# Residual chip current behind a board suppressor at a 24 V sensor input

**Student:** My industrial sensor input has a suppressor from the connector to ground. Next comes a series resistor, then the chip pin with its own clamp to ground. If the suppressor conducts, why should the chip carry any discharge current at all?

**Lecturer:** Because the two clamps are parallel paths, and the voltage at the connector decides what each one carries. Here are the premises.

1. A positive discharge current $I$ enters the connector node. All voltages are measured from a common ground, and clamp currents are positive towards ground.
2. The suppressor carries no current while the connector voltage $V_A$ is at or below $V_t$. Above that, $V_A=V_t+R_tI_t$, with $R_t>0$.
3. The chip clamp carries no current while the pin voltage $V_B$ is at or below $V_c$. Above that, $V_B=V_c+R_cI_c$, with $R_c>0$.
4. A resistor $R_s\ge 0$ joins connector and pin. The pin has no current path to ground other than its clamp.
5. Inductance and capacitance are left out, so these relations hold at each instant of the pulse.

**Student:** Then I would split the current by resistance: $I_c=IR_t/(R_t+R_s+R_c)$. What is wrong with that?

**Lecturer:** It leaves out the threshold voltages. Start from the two circuit laws instead, with both clamps conducting. Charge conservation at the connector gives

$$I=I_t+I_c .$$

The resistor carries the chip current, so $V_A-V_B=R_sI_c$. Inserting both clamp laws gives

$$V_t+R_tI_t=V_c+(R_s+R_c)I_c .$$

Now replace $I_t$ by $I-I_c$:

$$V_t+R_tI-R_tI_c=V_c+(R_s+R_c)I_c .$$

Collect the terms in $I_c$ on one side:

$$V_t-V_c+R_tI=(R_t+R_s+R_c)I_c .$$

The sum of resistances is positive, so we may divide by it:

$$\boxed{I_c=\frac{V_t-V_c+R_tI}{R_t+R_s+R_c}}$$

Your divider is the special case $V_t=V_c$.

**Student:** You assumed that both clamps conduct. How do I know that they do?

**Lecturer:** Both currents must come out positive. For the chip, this requires

$$V_t-V_c+R_tI>0 .$$

For the suppressor, subtract the boxed result from $I$:

$$I_t=I-I_c=\frac{(R_s+R_c)I-(V_t-V_c)}{R_t+R_s+R_c} .$$

This is positive when

$$(R_s+R_c)I>V_t-V_c .$$

These two inequalities are the conditions for the boxed formula.

**Student:** Could the circuit satisfy them and still settle in some other state, say with the suppressor off?

**Lecturer:** No. Write the total current as a function of the connector voltage:

$$I=\max\!\left(0,\frac{V_A-V_t}{R_t}\right)+\max\!\left(0,\frac{V_A-V_c}{R_s+R_c}\right).$$

The first term is the suppressor current and the second is the chip current. The sum is zero up to the lower threshold; beyond it, the sum rises strictly and without bound. Each positive $I$ therefore belongs to one value of $V_A$, and hence to one pair of branch currents. A solution that meets both inequalities is the solution.

**Student:** Suppose $V_t$ is higher than $V_c$. Early in the pulse the suppressor is still off, and the chip takes everything. Isn't that the dangerous moment?

**Lecturer:** With the suppressor off, $I_c=I$. For $V_t>V_c$, this lasts until the total current reaches

$$I_{\mathrm{on}}=\frac{V_t-V_c}{R_s+R_c} .$$

But the expression for the total current also settles your question. A larger $I$ requires a larger $V_A$, and the chip term never falls as $V_A$ rises. So the chip current is largest when the total current is largest. From here on, let $I$ denote the peak total current.

**Student:** Then I set $I_c$ equal to the safe current and solve for the resistor?

**Lecturer:** Yes, but we should prove that the answer is a minimum. Take as a further premise that the chip survives this pulse if its clamp current stays at or below $I_{\mathrm{safe}}>0$. Define

$$D=V_t-V_c+R_tI .$$

Consider first the case $I>I_{\mathrm{safe}}$ and $D>0$. If the suppressor is off, the chip carries $I$, which is too much. If it is on, the boxed formula applies, and the requirement is

$$\frac{D}{R_t+R_s+R_c}\le I_{\mathrm{safe}} .$$

Multiplying by the positive denominator and dividing by $I_{\mathrm{safe}}$ gives

$$R_s\ge R_*,\qquad R_*=\frac{V_t-V_c+R_tI}{I_{\mathrm{safe}}}-R_t-R_c .$$

**Student:** That covers resistors for which the suppressor is on. A large resistor starves the chip path, but does choosing $R_s\ge R_*$ guarantee that the suppressor is on?

**Lecturer:** Test the suppressor's condition at $R_s=R_*$. Using $V_t-V_c=D-R_tI$,

$$R_*+R_c-\frac{V_t-V_c}{I}
=\frac{D}{I_{\mathrm{safe}}}-R_t-\frac{D}{I}+R_t
=D\,\frac{I-I_{\mathrm{safe}}}{I\,I_{\mathrm{safe}}}>0 .$$

So the suppressor conducts at $R_*$. Raising $R_s$ increases the left-hand side, so it conducts for every larger resistor as well. Since a resistance cannot be negative here, the minimum is

$$\boxed{R_{s,\min}=\max\!\left(0,\;\frac{V_t-V_c+R_tI}{I_{\mathrm{safe}}}-R_t-R_c\right)}$$

**Student:** And the cases you set aside?

**Lecturer:** If $I\le I_{\mathrm{safe}}$, the chip current cannot exceed the limit, because it is part of $I$. If $D\le 0$, the suppressor can carry all of $I$ at $V_A=V_t+R_tI\le V_c$, which leaves the chip clamp off. In both cases $R_s=0$ suffices.

**Student:** I would still like a shortcut. The suppressor holds the connector at $V_t$, so why not use $(V_t-V_c)/I_{\mathrm{safe}}-R_c$?

**Lecturer:** Because the connector does not stay at $V_t$. At the safe limit the suppressor carries $I-I_{\mathrm{safe}}$, so the connector voltage is

$$V_A=V_t+R_t(I-I_{\mathrm{safe}}) .$$

Your shortcut drops the second term. Let us see what that costs at your sensor input.

## Numerical illustration

**Lecturer:** The input works at 24 V, and the specified peak discharge current is 30 A. For a model circuit, take these assumed parameters:

- suppressor: $V_t$ = 33 V and $R_t$ = 0.5 Ω;
- chip clamp: $V_c$ = 28 V and $R_c$ = 2 Ω;
- safe chip current: $I_{\mathrm{safe}}$ = 0.5 A.

Both thresholds lie above the working voltage, so neither clamp conducts in normal operation.

**Student:** First the driving voltage: $D$ = 33 V − 28 V + (0.5 Ω)(30 A) = 20 V. It is positive, and the peak current exceeds the safe current, so the resistor formula applies:

$R_*$ = (20 V)/(0.5 A) − 0.5 Ω − 2 Ω = 37.5 Ω.

This is positive, so it is the minimum resistor. My shortcut gives 8 Ω.

**Lecturer:** Put both values, and the circuit without a resistor, into the current formula:

| Choice | $R_s$ (Ω) | Chip current (A) | Suppressor current (A) |
|---|---:|---:|---:|
| No resistor | 0 | 8 | 22 |
| Shortcut | 8 | 1.90 | 28.1 |
| Derived minimum | 37.5 | 0.500 | 29.5 |

**Student:** So the shortcut exceeds the safe current, even though the suppressor takes most of the pulse. Can I check the last row without the formula that produced it?

**Lecturer:** Use the node voltages. The connector is at 47.8 V and the pin is at 29 V. Their difference, 18.8 V, drives 0.5 A through the resistor, and Ohm's law returns 37.5 Ω.

The plot below shows the chip current at the pulse peak against the series resistance, with the total current held at 30 A and the clamp parameters unchanged. At the shortcut's 8 Ω the chip still carries 1.90 A; the curve comes down to the safe limit of 0.5 A only at the derived minimum.

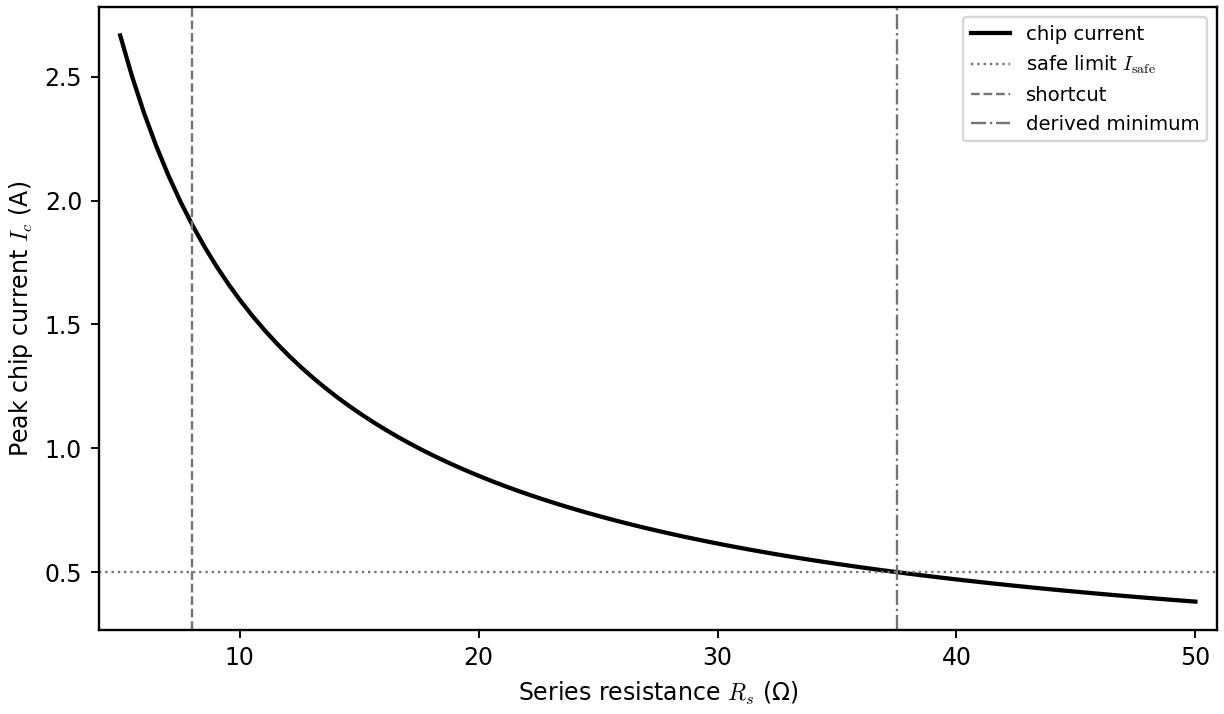

**Student:** And early in the pulse, before the suppressor turns on?

**Lecturer:** With the minimum resistor, the suppressor turns on at a total current of 0.127 A. Up to that point the chip carries the whole current, which is below its safe limit. At the peak it reaches that limit. For this model input, the required series resistance is therefore **at least 37.5 Ω**.